# Appendix. The quadratic modulus law from differential addition of spherical pores

A porous low-permittivity film is modelled here as an isotropic skeleton whose porosity $P$ is built up by repeated addition of small amounts of spherical voids. For a skeleton of Young's modulus $E_s$ and Poisson ratio $\nu_s=1/5$, the Poisson ratio of the porous solid stays at $1/5$ and its Young's modulus is $E=E_s(1-P)^2$. The derivation solves the elastic problem of a single void, converts that solution into the change of the moduli caused by a dilute set of voids, and integrates these changes up to a finite porosity.

## A.1 Conventions and premises

Tensile stress is positive, and repeated Cartesian indexes are summed. The displacement is $\mathbf u$, the strain is $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, and the dilatation is $\theta=\varepsilon_{kk}=\nabla\cdot\mathbf u$. An isotropic solid with bulk modulus $K$, shear modulus $G$ and Poisson ratio $\nu$ obeys Hooke's law,

$$
\sigma_{ij}=K\theta\,\delta_{ij}+2G\left(\varepsilon_{ij}-\tfrac13\theta\,\delta_{ij}\right)
=2G\left(\varepsilon_{ij}+\frac{\nu}{1-2\nu}\,\theta\,\delta_{ij}\right). \tag{A1}
$$

The elastic constants are related by

$$
E=2G(1+\nu)=3(1-2\nu)K,\qquad \frac KG=\frac{2(1+\nu)}{3(1-2\nu)}. \tag{A2}
$$

Both $K$ and $G$ are taken to be positive and finite, so that $-1<\nu<1/2$. Inserting (A1) into the equilibrium condition $\partial_j\sigma_{ij}=0$ gives Navier's equation,

$$
(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0. \tag{A3}
$$

The porosity $P$ is the volume of all voids divided by the total volume. The subscript $s$ marks the pore-free skeleton. The word *host* denotes the material into which new voids are placed: the skeleton at the first step, and the porous solid made so far at each later step. The model rests on six premises.

1. **Skeleton.** The skeleton is a homogeneous, isotropic, linearly elastic continuum whose constants do not depend on the porosity. Strains are small and static, and there are no body forces.
2. **Voids.** Each void is an empty sphere. Its surface is free of traction and carries no surface stress.
3. **Dilute generations.** The voids are introduced in successive generations, each occupying a fraction $c$ of the total volume. Each void deforms as a single void in an unbounded host under the mean stress of the sample, up to corrections that vanish as $c\to0$.
4. **Separation of scales.** The voids of a generation are so much larger than those of earlier generations that their host acts as a homogeneous continuum with its effective moduli. The sample dimensions, including the thickness of a film, are in turn large compared with the largest voids.
5. **Random placement.** The positions of new voids are uncorrelated with those of earlier voids, so the material they remove has the current porosity.
6. **Differential limit.** The number $N$ of generations tends to infinity and $c$ tends to zero at a fixed final porosity $P<1$.

## A.2 Mean strain of a body containing voids

Consider a sample of volume $V$ that consists of a homogeneous isotropic host and one generation of voids. Its outer surface, with outward normal $\mathbf n$, is loaded by the traction $\bar\sigma_{ij}n_j$, where $\bar\sigma_{ij}$ is a constant symmetric tensor. Equilibrium implies $\sigma_{ij}=\partial_k(\sigma_{ik}x_j)$ in the host. On applying the divergence theorem, the void surfaces contribute nothing because they are free of traction, and therefore

$$
\int_{\rm host}\sigma_{ij}\,dV=\bar\sigma_{ik}\oint_{\rm outer}n_k x_j\,dS=V\bar\sigma_{ij}. \tag{A4}
$$

The last step uses $\oint n_kx_j\,dS=V\delta_{jk}$, which holds for a closed surface enclosing the volume $V$. Thus $\bar\sigma_{ij}$ is the mean stress of the sample.

The mean strain is defined by the displacement of the outer surface. The strain of a void of volume $V_v$ is defined in the same way by the displacement of its own surface:

$$
\bar\varepsilon_{ij}=\frac1{2V}\oint_{\rm outer}(u_in_j+u_jn_i)\,dS,\qquad
\varepsilon^v_{ij}=\frac1{2V_v}\oint_{\rm void}(u_in_j+u_jn_i)\,dS. \tag{A5}
$$

On a void, $\mathbf n$ points from the void into the host. If the surface of a void moves as $u_i=L_{ij}x_j$ with a constant symmetric tensor $L_{ij}$, the surface identity used in (A4) gives $\varepsilon^v_{ij}=L_{ij}$. A rigid translation or rotation contributes nothing to (A5).

The divergence theorem applied to the displacement field in the host gives

$$
\int_{\rm host}\varepsilon_{ij}\,dV=V\bar\varepsilon_{ij}-\sum_{\rm voids}V_v\,\varepsilon^v_{ij}.
$$

Since the host is homogeneous and linear, (A4) makes the left side equal to $V\varepsilon^0_{ij}$, where $\varepsilon^0_{ij}$ is the strain that a void-free host would have under $\bar\sigma_{ij}$. With angular brackets for the volume-weighted mean over the voids,

$$
\bar\varepsilon_{ij}=\varepsilon^0_{ij}+c\,\langle\varepsilon^v_{ij}\rangle. \tag{A6}
$$

Split the load into a hydrostatic part $\sigma_m=\bar\sigma_{kk}/3$ and a traceless part $\sigma'_{ij}=\bar\sigma_{ij}-\sigma_m\delta_{ij}$. Hooke's law then reads

$$
\varepsilon^0_{ij}=\frac{\sigma_m}{3{K}}\,\delta_{ij}+e_{ij},\qquad e_{ij}=\frac{\sigma'_{ij}}{2G},\qquad e_{kk}=0. \tag{A7}
$$

By linearity, the void strain can be found for the two parts separately and the results added. In both problems the void has radius $a$ and is centred at the origin, $r=|\mathbf x|$, and $\mathbf n=\mathbf x/r$.

## A.3 One void under hydrostatic stress

Under the remote stress $\sigma_m\delta_{ij}$, spherical symmetry makes the displacement radial, $\mathbf u=u(r)\,\mathbf n$. A radial field of this form has no curl, so $\nabla^2\mathbf u=\nabla\theta$, and (A3) reduces to $2(1-\nu)\nabla\theta=0$. The dilatation $\theta=du/dr+2u/r$ is therefore a constant. Calling it $3{A}$ and integrating gives

$$
u=Ar+\frac B{r^2},\qquad \sigma_{rr}=3{K}A-\frac{4GB}{r^3},
$$

where the stress follows from (A1) with $\varepsilon_{rr}=A-2B/r^3$. The remote condition $\sigma_{rr}\to\sigma_m$ fixes $A=\sigma_m/(3{K})$. The condition $\sigma_{rr}(a)=0$ fixes $B=\sigma_m a^3/(4G)$. The surface of the void then moves by

$$
\frac{u(a)}a=\frac{\sigma_m}{3{K}}\left(1+\frac{3{K}}{4G}\right).
$$

This is a uniform expansion, so the void strain is $b_K\,\sigma_m\delta_{ij}/(3{K})$. With the ratio $K/G$ from (A2), the factor by which the void strain exceeds the remote strain is

$$
b_K=1+\frac{3{K}}{4G}=1+\frac{1+\nu}{2(1-2\nu)}=\frac{3(1-\nu)}{2(1-2\nu)}. \tag{A8}
$$

## A.4 One void under shear

### Solutions of Navier's equation

Let the remote strain be the symmetric traceless tensor $e_{ij}$. Define the vector $\mathbf v$ and the scalar $Q$ by

$$
v_i=e_{ij}x_j,\qquad Q=e_{ij}x_ix_j.
$$

They satisfy $\nabla Q=2\mathbf v$, $\mathbf x\cdot\mathbf v=Q$, $\nabla\cdot\mathbf v=0$ and $\nabla^2Q=0$. The field $\mathbf v$ is the displacement in the absence of the void. It solves (A3) because it is linear in the coordinates. Two further solutions, both decaying at infinity, serve to cancel its traction on the void.

For a homogeneous harmonic polynomial $H$ of degree $l$, the product rule and Euler's relation $\mathbf x\cdot\nabla H=lH$ give

$$
\nabla^2(r^mH)=m(m+2l+1)\,r^{m-2}H.
$$

The components of $\mathbf v$ have $l=1$, and $Q$ has $l=2$. Hence $\mathbf v/r^3$ and $\psi=Q/r^5$ are harmonic for $r>0$. The gradient of $\psi$ is harmonic and free of divergence, so it is the first decaying solution:

$$
\nabla\psi=\frac{2\mathbf v}{r^5}-\frac{5Q\,\mathbf x}{r^7}.
$$

The second is a combination of $\mathbf v/r^3$ and $\psi\mathbf x$. Because $\psi$ is harmonic and homogeneous of degree $-3$,

$$
\nabla\cdot\frac{\mathbf v}{r^3}=-3\psi,\qquad \nabla\cdot(\psi\mathbf x)=0,\qquad \nabla^2(\psi\mathbf x)=2\nabla\psi.
$$

The field $\mathbf w=2(1-2\nu)\,\mathbf v/r^3+3\psi\mathbf x$ consequently has $\nabla^2\mathbf w=6\nabla\psi$ and $\nabla\cdot\mathbf w=-6(1-2\nu)\psi$. The two terms of (A3) cancel, so $\mathbf w$ is a solution as well.

With dimensionless constants $C$ and $D$, write the total displacement as

$$
\mathbf u=\mathbf v+Ca^3\mathbf w+Da^5\nabla\psi=f(r)\,\mathbf v+g(r)\,Q\,\mathbf x, \tag{A9}
$$

where

$$
f=1+2(1-2\nu)C\frac{a^3}{r^3}+2D\frac{a^5}{r^5},\qquad g=3C\frac{a^3}{r^5}-5D\frac{a^5}{r^7}.
$$

### The traction-free surface

Put $t_i=e_{ij}n_j$ and $q=e_{ij}n_in_j$, so that $\mathbf v=r\mathbf t$ and $Q=r^2q$. With a prime on $f$ or $g$ for $d/dr$, differentiation of (A9) gives

$$
\partial_ju_i=f\,e_{ij}+rf'\,t_in_j+2r^2g\,n_it_j+r^3g'\,q\,n_in_j+r^2g\,q\,\delta_{ij}.
$$

Adding the transpose and contracting with $n_j$, using $\mathbf t\cdot\mathbf n=q$, yields

$$
2\varepsilon_{ij}n_j=(2f+rf'+2r^2g)\,t_i+(rf'+2r^3g'+4r^2g)\,q\,n_i.
$$

The dilatation comes from the term in $\mathbf w$ and equals $\theta=-6(1-2\nu)Cq\,a^3/r^3$. By (A1) it adds $-12\nu Cq\,n_i\,a^3/r^3$ to $\sigma_{ij}n_j/G$. At $r=a$ the radial functions take the values

$$
\begin{aligned}
f&=1+2(1-2\nu)C+2D, & rf'&=-6(1-2\nu)C-10D,\\
r^2g&=3C-5D, & r^3g'&=5(7D-3C).
\end{aligned}
$$

Collecting terms gives the traction on the void surface:

$$
\frac{\sigma_{ij}n_j}G=\bigl[2+4(1+\nu)C-16D\bigr]t_i+8\bigl[5D-3C\bigr]q\,n_i. \tag{A10}
$$

It vanishes for every direction $\mathbf n$ when both brackets vanish. The second bracket gives $D=3C/5$. The first then becomes $2-\tfrac45(7-5\nu)C=0$, so that

$$
C=\frac5{2(7-5\nu)},\qquad D=\frac3{2(7-5\nu)}. \tag{A11}
$$

The field (A9) now satisfies Navier's equation, the surface condition and the remote condition, with a disturbance that decays as $r^{-2}$. For positive $K$ and $G$, Kirchhoff's uniqueness theorem identifies it as the solution, up to a rigid motion.

### The void strain

Since $3C=5D$, the function $g$ vanishes at $r=a$, and the surface moves as $u_i=f(a)\,e_{ij}x_j$. This displacement is linear in the coordinates. By the property stated below (A5), the void strain is $b_G\,e_{ij}$ with

$$
b_G=f(a)=1+\frac{5(1-2\nu)+3}{7-5\nu}=\frac{15(1-\nu)}{7-5\nu}. \tag{A12}
$$

Neither $b_K$ nor $b_G$ contains the radius $a$. Voids of different radii within one generation therefore have the same strain, and they enter (A6) through their total volume fraction.

## A.5 From one generation to a differential equation

### Change of the moduli

By premise 3, the single-void strains may be inserted in (A6) to first order in $c$:

$$
\bar\varepsilon_{ij}=(1+b_Kc)\,\frac{\sigma_m}{3{K}}\,\delta_{ij}+(1+b_Gc)\,\frac{\sigma'_{ij}}{2G}+o(c).
$$

Here $o(c)$ denotes a remainder whose ratio to $c$ vanishes as $c\to0$. To this order the relation has the isotropic form (A7). An isotropic host thus remains isotropic, and the single-void solutions apply again to the next generation. The moduli after the step, marked by a plus sign, are

$$
\frac1{K_+}=\frac{1+b_Kc}K,\qquad \frac1{G_+}=\frac{1+b_Gc}G, \tag{A13}
$$

up to terms $o(c)$. By premise 4, $K$, $G$ and the Poisson ratio in $b_K$ and $b_G$ are those of the current porous host.

### Change of the porosity

The new voids remove a volume $cV$ of host. By premise 5, a fraction $P$ of this volume was empty already, so the volume of skeleton removed is $c(1-P)V$. Therefore

$$
P_+-P=c\,(1-P),\qquad 1-P_+=(1-c)(1-P). \tag{A14}
$$

The solid fraction is multiplied by $1-c$ at each step. This suggests the variable

$$
\tau=-\ln(1-P),\qquad d\tau=\frac{dP}{1-P}, \tag{A15}
$$

which starts at zero and increases in each generation by $\Delta\tau=-\ln(1-c)=c+O(c^2)$.

### The limit of many generations

Taking logarithms in (A13) gives $\Delta\ln K=-b_K\Delta\tau+o(\Delta\tau)$, and likewise for $G$. At fixed final porosity, $N$ equal steps have $\Delta\tau=\tau/N$. The remainders then add up to $N\,o(1/N)$, which vanishes in the limit of premise 6. The moduli obey

$$
\frac{d\ln K}{d\tau}=-\frac{3(1-\nu)}{2(1-2\nu)},\qquad
\frac{d\ln G}{d\tau}=-\frac{15(1-\nu)}{7-5\nu}, \tag{A16}
$$

with $K=K_s$ and $G=G_s$ at $\tau=0$. The two equations are coupled through $\nu$, which is fixed by the ratio $K/G$.

## A.6 The stationary Poisson ratio and the quadratic law

Subtracting the second equation of (A16) from the first gives

$$
\frac{d}{d\tau}\ln\frac KG=b_G-b_K=\frac{9(1-\nu)(1-5\nu)}{2(1-2\nu)(7-5\nu)}.
$$

On the other hand, (A2) gives

$$
\frac{d}{d\nu}\ln\frac KG=\frac1{1+\nu}+\frac2{1-2\nu}=\frac3{(1+\nu)(1-2\nu)}.
$$

The quotient of these two derivatives is a closed equation for the Poisson ratio:

$$
\frac{d\nu}{d\tau}=\frac{3(1-\nu^2)(1-5\nu)}{2(7-5\nu)}. \tag{A17}
$$

The equation for Young's modulus follows from $E=2G(1+\nu)$:

$$
\frac{d\ln E}{d\tau}=-b_G+\frac1{1+\nu}\frac{d\nu}{d\tau}=-b_E,\qquad
b_E=\frac{3(1-\nu)(9+5\nu)}{2(7-5\nu)}. \tag{A18}
$$

In the interval $-1<\nu<1/2$, the right side of (A17) has a single zero, at $\nu=1/5$. The constant function $\nu=1/5$ therefore solves (A17) with the initial value $\nu_s=1/5$. The right side is continuously differentiable in this interval, so by the Picard–Lindelöf theorem no other solution has that initial value. A skeleton with $\nu_s=1/5$ keeps its Poisson ratio at every porosity.

At this ratio $K/G=4/3$, and (A8), (A12) and (A18) give

$$
b_K=b_G=b_E=2.
$$

Under any load, the strain of a new void is then twice the remote strain of its host. Each generation lowers the bulk and shear moduli by the same factor, and the next generation meets a host with the same Poisson ratio. Equation (A18) becomes

$$
\frac{dE}E=-2\,\frac{dP}{1-P}.
$$

Integration from $P=0$, where $E=E_s$, gives $\ln(E/E_s)=2\ln(1-P)$. The same integration applies to both equations (A16). Under premises 1 to 6, with $\nu_s=1/5$ and $0\le P<1$, the result is

$$
\boxed{\;\nu=\frac15,\qquad \frac E{E_s}=\frac K{K_s}=\frac G{G_s}=(1-P)^2\;} \tag{A19}
$$

The exponent is the strain amplification of a spherical void. The base $1-P$ comes from the counting of volume in (A14).

Two consequences follow directly. The voids have no mass, so the density is $\rho=\rho_s(1-P)$ and $E/E_s=(\rho/\rho_s)^2$. In a film under an equal biaxial stress $\sigma$ with a free upper surface, Hooke's law gives the in-plane strain $(1-\nu)\sigma/E$. The biaxial modulus is thus $M=E/(1-\nu)=\tfrac54E_s(1-P)^2$.

The limit can also be taken directly on the recursion (A13) with its remainders dropped. For $\nu_s=1/5$, every step divides both moduli by $1+2c$, and (A14) requires $c=1-(1-P)^{1/N}$. After $N$ steps,

$$
E_N=E_s\left[3-2(1-P)^{1/N}\right]^{-N}. \tag{A20}
$$

The expansion $\ln(3-2e^{-h})=2h-3h^2+O(h^3)$, with $h=\tau/N$, gives

$$
\ln\frac{E_N}{E_s}=-2\tau+\frac{3\tau^2}N+O(N^{-2}).
$$

Hence $E_N$ tends to the value (A19), and for large $N$ it does so from above.

## A.7 Dependence on the Poisson ratio of the skeleton

The right side of (A17) has the sign of $1-5\nu$. A Poisson ratio below $1/5$ therefore rises with porosity, and one above $1/5$ falls. By uniqueness, neither can cross the constant solution, so $\nu$ stays between $\nu_s$ and $1/5$.

For $\nu_s\ne1/5$, the ratio $\nu$ is monotonic and can serve as the independent variable. Inverting (A17), dividing (A18) by (A17), and decomposing into partial fractions gives

$$
\frac{d\tau}{d\nu}=\frac5{6(1/5-\nu)}-\frac1{6(1-\nu)}+\frac2{3(1+\nu)},\qquad
\frac{d\ln E}{d\nu}=-\frac5{3(1/5-\nu)}-\frac2{3(1+\nu)}.
$$

Integrating from $\nu_s$ to $\nu$ and using $1-P=e^{-\tau}$ yields the parametric solution

$$
1-P=\left(\frac{1-5\nu}{1-5\nu_s}\right)^{5/6}\left(\frac{1-\nu_s}{1-\nu}\right)^{1/6}\left(\frac{1+\nu_s}{1+\nu}\right)^{2/3}, \tag{A21}
$$

$$
\frac E{E_s}=\left(\frac{1-5\nu}{1-5\nu_s}\right)^{5/3}\left(\frac{1+\nu_s}{1+\nu}\right)^{2/3}. \tag{A22}
$$

The last two factors of (A21) stay bounded away from zero, so $P\to1$ forces $\nu\to1/5$. Dividing (A22) by the square of (A21) removes the factor containing $1-5\nu$:

$$
\frac{E}{E_s(1-P)^2}=\left[\frac{\Phi(\nu)}{\Phi(\nu_s)}\right]^{1/3},\qquad \Phi(\nu)=(1-\nu)(1+\nu)^2. \tag{A23}
$$

The polynomial $\Phi$ is not constant on any interval, and $\nu$ varies with $P$ whenever $\nu_s\ne1/5$. Within the model, the quadratic law therefore holds over an interval of porosities if and only if $\nu_s=1/5$.

Equation (A23) also bounds the departure from that law. The derivative $d\Phi/d\nu=(1+\nu)(1-3\nu)$ is positive for $-1<\nu<1/3$. For $\nu_s\le1/3$ and any porosity, the ratio on the left of (A23) consequently lies between 1 and

$$
\Lambda(\nu_s)=\left[\frac{\Phi(1/5)}{\Phi(\nu_s)}\right]^{1/3}. \tag{A24}
$$

At nonzero porosity the modulus lies above the quadratic law for $\nu_s<1/5$ and below it for $1/5<\nu_s\le1/3$.

## A.8 Numerical illustration

Take a model silica skeleton with an assumed Young's modulus $E_s$ = 72 GPa and an assumed Poisson ratio $\nu_s$ = 0.2, at a porosity of 50 percent. The values below belong to this model. The skeleton's bulk and shear moduli follow from (A2), and (A19) multiplies every modulus by $(1-P)^2$ = 0.25.

| Quantity | Skeleton | Porous solid |
|---|---|---|
| Young's modulus $E$ (GPa) | 72.0 | 18 |
| Bulk modulus $K$ (GPa) | 40 | 10 |
| Shear modulus $G$ (GPa) | 30 | 7.50 |
| Biaxial modulus $M$ (GPa) | 90 | 22.5 |
| Poisson ratio $\nu$ | 0.20 | 0.20 |

The finite recursion (A20) gives 20.49 GPa for 10 generations and 18.26 GPa for 100 generations, approaching the tabulated Young's modulus from above.

To find the sensitivity to the assumed Poisson ratio, keep $E_s$ and $P$ fixed, solve (A21) for $\nu$ and insert the root in (A23). An assumed $\nu_s$ = 0.1 gives $\nu$ = 0.155 and $E$ = 18.21 GPa. An assumed $\nu_s$ = 0.3 gives $\nu$ = 0.243 and $E$ = 17.93 GPa. By (A24), for any skeleton ratio between these two values and at any porosity, the modulus is at most 1.9 percent above or 0.88 percent below the quadratic law.

The departure from the quadratic law grows steadily with porosity but remains small, as the plot of $E/[E_s(1-P)^2]$ from (A21) and (A23) shows. The ratio stays at 1 for $\nu_s$ = 0.2, rises for $\nu_s$ = 0.1 and falls for $\nu_s$ = 0.3. As $P\to1$, the outer curves approach the bounds $\Lambda$ = 1.019 and 0.991 of (A24), marked by horizontal lines.

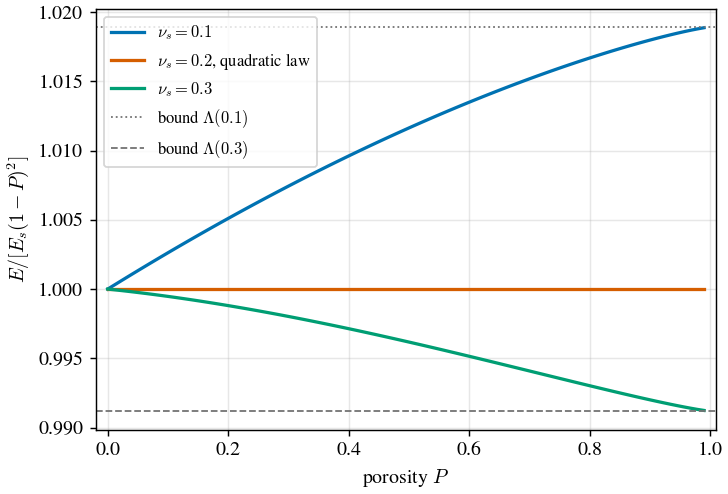

With $\nu_s$ = 0.2, a porosity of 50 percent leaves the Poisson ratio unchanged and lowers Young's modulus from 72 GPa to **18 GPa**.